## Peak shift and width from an array of misfit dislocations

### Conventions

A zinc-blende film lies on a (001) substrate. Its misfit is relieved by Lomer dislocations, whose Burgers vector lies in the interface and is perpendicular to the dislocation line. Let all lines run along $y\parallel[1\bar10]$, let $x\parallel[110]$ lie in the interface, and let $z$ point out of the film. The free surface is at $z=0$ and the interface at $z=-t$. The Burgers vector is $(b,0,0)$ with $b>0$, in the sense that each dislocation stretches the film laterally by $b$. There are $\rho$ dislocations per unit length along $x$.

The displacement $\mathbf u$ is measured from the film without dislocations, which has the reciprocal vector $\mathbf Q=(Q_x,0,Q_z)$. The scattering vector is $\mathbf Q+\mathbf q$, and the scattered amplitude is a sum of $\exp[i(\mathbf Q+\mathbf q)\cdot(\mathbf R+\mathbf u)]$ over the atoms. With $\mathbf q\cdot\mathbf u$ dropped from the phase, the intensity is

$$
I(\mathbf q)\propto\int d^2r\,e^{i\mathbf q\cdot\mathbf r}\,G(\mathbf r),\qquad
G(\mathbf r)=\left\langle e^{i\mathbf Q\cdot[\mathbf u(\mathbf R+\mathbf r)-\mathbf u(\mathbf R)]}\right\rangle=e^{-T(\mathbf r)} .
$$

The calculation treats scattering from the region next to the free surface, in linear isotropic elasticity with the same constants in film and substrate. Resolution and finite-size broadening are not included. For separations $\mathbf r$ over which the distortion is uniform, the displacement difference is linear in $\mathbf r$.

Write $\varepsilon=\partial_xu_x$ and $\omega=\partial_xu_z$. Plane strain and zero traction on the surface give

$$
\partial_zu_x=-\omega,\qquad \partial_zu_z=-\kappa\varepsilon,\qquad \kappa=\frac{\nu}{1-\nu},
$$

where $\nu$ is Poisson's ratio. The phase in $G$ is then $-\mathbf q_{\rm loc}\cdot\mathbf r$, with

$$
q_{{\rm loc},x}=-(Q_x\varepsilon+Q_z\omega),\qquad
q_{{\rm loc},z}=Q_x\omega+\kappa Q_z\varepsilon .
$$

A region with distortion $(\varepsilon,\omega)$ therefore scatters at $\mathbf q=\mathbf q_{\rm loc}$. The peak profile is the probability distribution of $\mathbf q_{\rm loc}$.

### The smallest model: two sites

Strain and rotation have different symmetry about a dislocation: $\varepsilon$ is even in $x$ and $\omega$ is odd. The smallest model that keeps both has two cells, one to the left and one to the right of the point of observation. Each cell has width $w/2$. A dislocation in either cell adds the strain $b/w$. It adds the rotation $+b/w$ if it lies in the left cell and $-b/w$ if it lies in the right cell. Dislocations outside the two cells add nothing. The strain of one dislocation, integrated over $x$, is $(b/w)\,w=b$, as required.

Let each cell hold one site, occupied with probability $p$ independently of the other. The density is $\rho=2p/w$, and the peak consists of four points:

| Left, right | Probability | $q_x\,w/b$ | $q_z\,w/b$ |
|---|---|---|---|
| 0, 0 | $(1-p)^2$ | $0$ | $0$ |
| 1, 0 | $p(1-p)$ | $-(Q_x+Q_z)$ | $\kappa Q_z+Q_x$ |
| 0, 1 | $p(1-p)$ | $-(Q_x-Q_z)$ | $\kappa Q_z-Q_x$ |
| 1, 1 | $p^2$ | $-2Q_x$ | $2\kappa Q_z$ |

The weighted mean of the third column is $-2pQ_x$, so

$$
\bar q_x=-\frac{2p}{w}\,bQ_x=-\rho bQ_x,\qquad \bar q_z=\kappa\rho bQ_z .
$$

The lateral shift has the magnitude $\rho|Q_xb|$ already with two sites.

The number $N$ in one cell has mean $p$ and variance $p(1-p)$. Its ratio of variance to mean is

$$
\gamma=\frac{\langle(\Delta N)^2\rangle}{\langle N\rangle}=1-p .
$$

Since $\varepsilon=(b/w)(N_L+N_R)$ and $\omega=(b/w)(N_L-N_R)$, the two distortions are uncorrelated and have the same variance,

$$
\sigma^2=\frac{b^2}{w^2}\,2p(1-p)=\frac{\gamma\rho b^2}{w}.
$$

The covariance matrix of $\mathbf q_{\rm loc}$ follows:

$$
C=\sigma^2\begin{pmatrix}Q_x^2+Q_z^2 & -(1+\kappa)Q_xQ_z\\ -(1+\kappa)Q_xQ_z & Q_x^2+\kappa^2Q_z^2\end{pmatrix}.
$$

The lateral root-mean-square width is thus $\sqrt{C_{xx}}=|\mathbf Q|\,b\sqrt{\gamma\rho/w}$.

### More sites: the four points become a Gaussian

Now let each cell hold $M$ independent sites, so that $\rho=2Mp/w$. Points of observation are taken in register with the sites. The mean and the variance of $N$ are both multiplied by $M$. Hence $\gamma=1-p$ still holds, and the formulas for $\bar{\mathbf q}$ and $C$ keep their form in terms of $\rho$ and $\gamma$.

With

$$
\theta_\pm=\frac bw\left[(Q_xr_x-\kappa Q_zr_z)\pm(Q_zr_x-Q_xr_z)\right],
$$

the correlation function has the closed form

$$
G(\mathbf r)=\left(1-p+p\,e^{i\theta_+}\right)^M\left(1-p+p\,e^{i\theta_-}\right)^M .
$$

The logarithm of one factor is expanded as

$$
\ln(1-p+pe^{i\theta})=ip\theta-\tfrac12p(1-p)\theta^2-\tfrac i6p(1-p)(1-2p)\theta^3+\dots
$$

Where the quadratic term of $T$ is of order one, $\theta$ is of order $[Mp(1-p)]^{-1/2}$. At fixed $p$ between 0 and 1, the cubic term of $T$ then falls as $M^{-1/2}$, and each higher term falls faster. In the limit $M\to\infty$,

$$
T(\mathbf r)=i\,\bar{\mathbf q}\cdot\mathbf r+\tfrac12\,\mathbf r^{\mathsf T}C\,\mathbf r,\qquad
I(\mathbf q)\propto\exp\left[-\tfrac12(\mathbf q-\bar{\mathbf q})^{\mathsf T}C^{-1}(\mathbf q-\bar{\mathbf q})\right].
$$

Random positions are the limit $p\to0$, $M\to\infty$ at fixed $Mp$. The count is then Poisson distributed and $\gamma=1$. A finite $p$ forbids two dislocations on one site, which correlates the positions and gives $\gamma<1$.

The determinant of the covariance matrix factorises,

$$
\det C=\sigma^4\left(Q_x^2-\kappa Q_z^2\right)^2 ,
$$

and the variances along its principal axes are

$$
\sigma_{1,2}^2=\frac{\sigma^2}{2}\left[S\pm\sqrt{S^2-4(Q_x^2-\kappa Q_z^2)^2}\right],\qquad S=2Q_x^2+(1+\kappa^2)Q_z^2 .
$$

The form $C^{-1}$ requires $Q_x^2\neq\kappa Q_z^2$. At equality the linearised distribution collapses onto a line.

### The general statement: the elastic field

The cell width $w$ is fixed by the field of a real dislocation below a free surface. Let $B(x)$ be the jump of $u_x$ across the interface, upper side minus lower side. Betti's reciprocal theorem compares this state, which has no surface load, with a half-space without a jump that carries a surface load:

$$
\int(\text{surface load})\cdot\mathbf u(x,0)\,dx=\int\sigma_{xz}^{\rm load}(x,-t)\,B(x)\,dx .
$$

The loaded state comes from an Airy function $\phi$, with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. For $k>0$ two loads of unit amplitude are needed.

1. The tangential load $\cos kx$ has $\phi=-(z/k)\,e^{kz}\sin kx$. At the interface, $\sigma_{xz}=(1-kt)e^{-kt}\cos kx$.
2. The normal load $\sin kx$ has $\phi=-k^{-2}(1-kz)\,e^{kz}\sin kx$. At the interface, $\sigma_{xz}=kt\,e^{-kt}\cos kx$.

A dislocation at $x=0$ has $B'(x)=b\,\delta(x)$. Because the half-space is invariant under translation along $x$, the derivatives $\varepsilon_1=\partial_xu_x$ and $\omega_1=\partial_xu_z$ respond to $B'$ as $u_x$ and $u_z$ respond to $B$. The cosine transform of $\varepsilon_1$ is therefore $b(1-kt)e^{-kt}$, and the sine transform of $\omega_1$ is $b\,kt\,e^{-kt}$. The transforms of opposite parity vanish. Inversion gives

$$
\varepsilon_1(x)=\frac{2b}{\pi}\frac{t\,x^2}{(x^2+t^2)^2},\qquad
\omega_1(x)=\frac{2b}{\pi}\frac{t^2x}{(x^2+t^2)^2}.
$$

The integrals needed for the first two cumulants are

$$
\int\varepsilon_1dx=b,\qquad \int\omega_1dx=0,\qquad
\int\varepsilon_1^2dx=\int\omega_1^2dx=\frac{b^2}{4\pi t},\qquad
\int\varepsilon_1\omega_1dx=0 .
$$

For random positions the number of dislocations in each interval is Poisson distributed, and the average over positions gives

$$
T=\rho\int dx\left[1-e^{i\Phi(x)}\right]=-i\rho\int\Phi\,dx+\frac\rho2\int\Phi^2dx+\dots
$$

Here $\Phi$ is the phase difference produced by one dislocation. In linear order, $\Phi=(Q_xr_x-\kappa Q_zr_z)\,\varepsilon_1+(Q_zr_x-Q_xr_z)\,\omega_1$. With the integrals above, the first two terms of $T$ are those of the two-cell model at $\gamma=1$, provided that

$$
w=4\pi t .
$$

For correlated positions, let sites of spacing $s=w/(2M)$ cover the whole interface, each occupied with probability $p$. The variance of the strain is $p(1-p)\sum_j\varepsilon_1^2(x-x_j)$. By the Poisson summation formula, the sum is $s^{-1}\int\varepsilon_1^2dx$ plus terms that carry at least the factor $e^{-2\pi t/s}$. Since $p/s=\rho$, the variance tends to $\gamma\rho b^2/(4\pi t)$ for $t\gg s$. The same argument applies to $\omega_1$ and to the mean.

The elastic array and the two-cell model thus agree in shift and in covariance:

$$
|\bar q_x|=\rho\,|Q_xb|,\qquad
\sqrt{C_{xx}}=|\mathbf Q|\,b\sqrt{\frac{\gamma\rho}{4\pi t}} .
$$

The Gaussian limit also carries over. The $n$-th cumulant of the distortion scales as $\rho b^nt^{1-n}$ at fixed $p$. Divided by the $n$-th power of the standard deviation, it scales as $(\rho t)^{1-n/2}$, which vanishes for $n\ge3$ as $\rho t\to\infty$. The same limit justifies the linearisation. At fixed $\mathbf Q$, $b$ and $\gamma>0$, with $Q_x^2\ne\kappa Q_z^2$, the correlation function decays over separations proportional to $t/\sqrt{\rho t}$, which become small compared with $t$.

### Numbers

Take a model film of thickness 500 nm. The reference lattice is cubic with an assumed edge $a=$ 0.56 nm, so that $b=a/\sqrt2=$ 0.396 nm. Poisson's ratio is assumed to be 0.3. Each cell has an assumed number of 800 sites with an assumed occupation $p=$ 0.4. Then:

- the total width of the two cells is $w=$ 6280 nm, and the site spacing is 3.93 nm;
- the density is $\rho=$ 0.102 nm$^{-1}$, which gives $\rho t=$ 50.9;
- the mean strain relief is $\rho b=$ 4.03 percent;
- the variance ratio is $\gamma=$ 0.600.

For a reflection $hhl$ the components are $Q_x=2\pi\sqrt2\,h/a$ and $Q_z=2\pi l/a$. All entries below are in nm$^{-1}$.

| Reflection | $\bar q_x$ | $\bar q_z$ | $\sqrt{C_{xx}}$ | $\sqrt{C_{zz}}$ |
|---|---|---|---|---|
| 004 | 0 | 0.776 | 0.0554 | 0.0238 |
| 115 | −0.640 | 0.970 | 0.0720 | 0.0356 |

The 004 peak has no lateral shift because $Q_x=0$, but it does have a lateral width, which comes from the rotations. Its principal axes lie along $x$ and $z$. The 115 peak is tilted. Its widths along the principal axes are 0.0773 nm$^{-1}$ and 0.0216 nm$^{-1}$. For random positions at the same density, every width in the table would be larger by the factor $\gamma^{-1/2}=$ 1.29, while the shifts would be unchanged.

The occupation $p$ is varied in the plot for the 115 reflection, which shows one tenth of the lateral shift $|\bar q_x|$, the lateral width $\sqrt{C_{xx}}$ and the width for random positions at the same density; $t=$ 500 nm, $M=$ 800 and the other inputs are held fixed. The shift grows in proportion to $p$, and the width for random positions also rises throughout. The width of the model instead peaks at $p=1/2$ and vanishes at $p=1$, where every site is occupied and the number of dislocations no longer fluctuates.

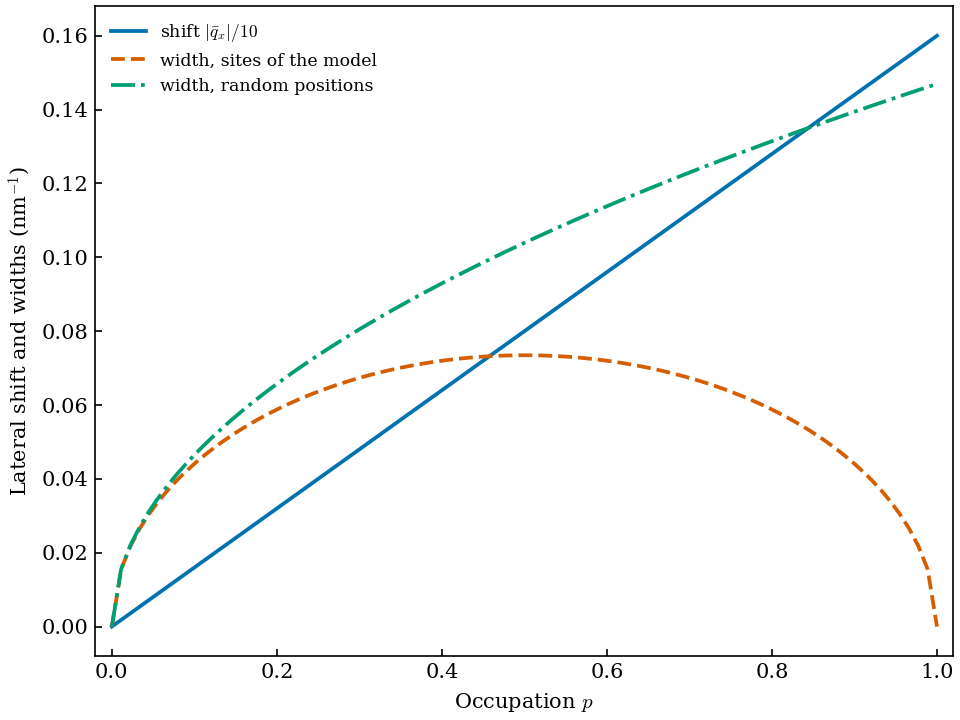

Two comparisons test the Gaussian for the 115 reflection.

1. **Finite number of sites.** At $r_x=1/\sqrt{C_{xx}}$, $r_z=0$, the closed form of the two-cell model gives $|G|=$ 0.60649. The Gaussian gives $e^{-1/2}=$ 0.60653.
2. **Full elastic displacement.** For random positions, let $r_x$ be the inverse lateral width at $\gamma=1$, which is 0.0215 of the film thickness. The phase $\Phi$ is now built from the unexpanded surface displacements
$$
u_x=\frac b\pi\left[\arctan\frac xt-\frac{xt}{x^2+t^2}\right],\qquad u_z=-\frac b\pi\,\frac{t^2}{x^2+t^2},
$$
whose derivatives are $\varepsilon_1$ and $\omega_1$; a constant in $u_x$ cancels in $\Phi$. Numerical integration gives $\operatorname{Re}T=$ 0.49962, against $1/2$ for the Gaussian.

### Reading the variance ratio from a peak

Shift and width together determine $\gamma$ without separate knowledge of $\rho$. Eliminating $\rho$ from the two results gives, for $Q_x\ne0$,

$$
\gamma=\frac{4\pi t\,C_{xx}\,|Q_x|}{|\mathbf Q|^2\,b\,|\bar q_x|} .
$$

The 115 entries of the table return $\gamma=$ 0.600, the value $1-p$ of the model. The shift counts the dislocations, and the width measures how strongly their number fluctuates over lengths set by the film thickness.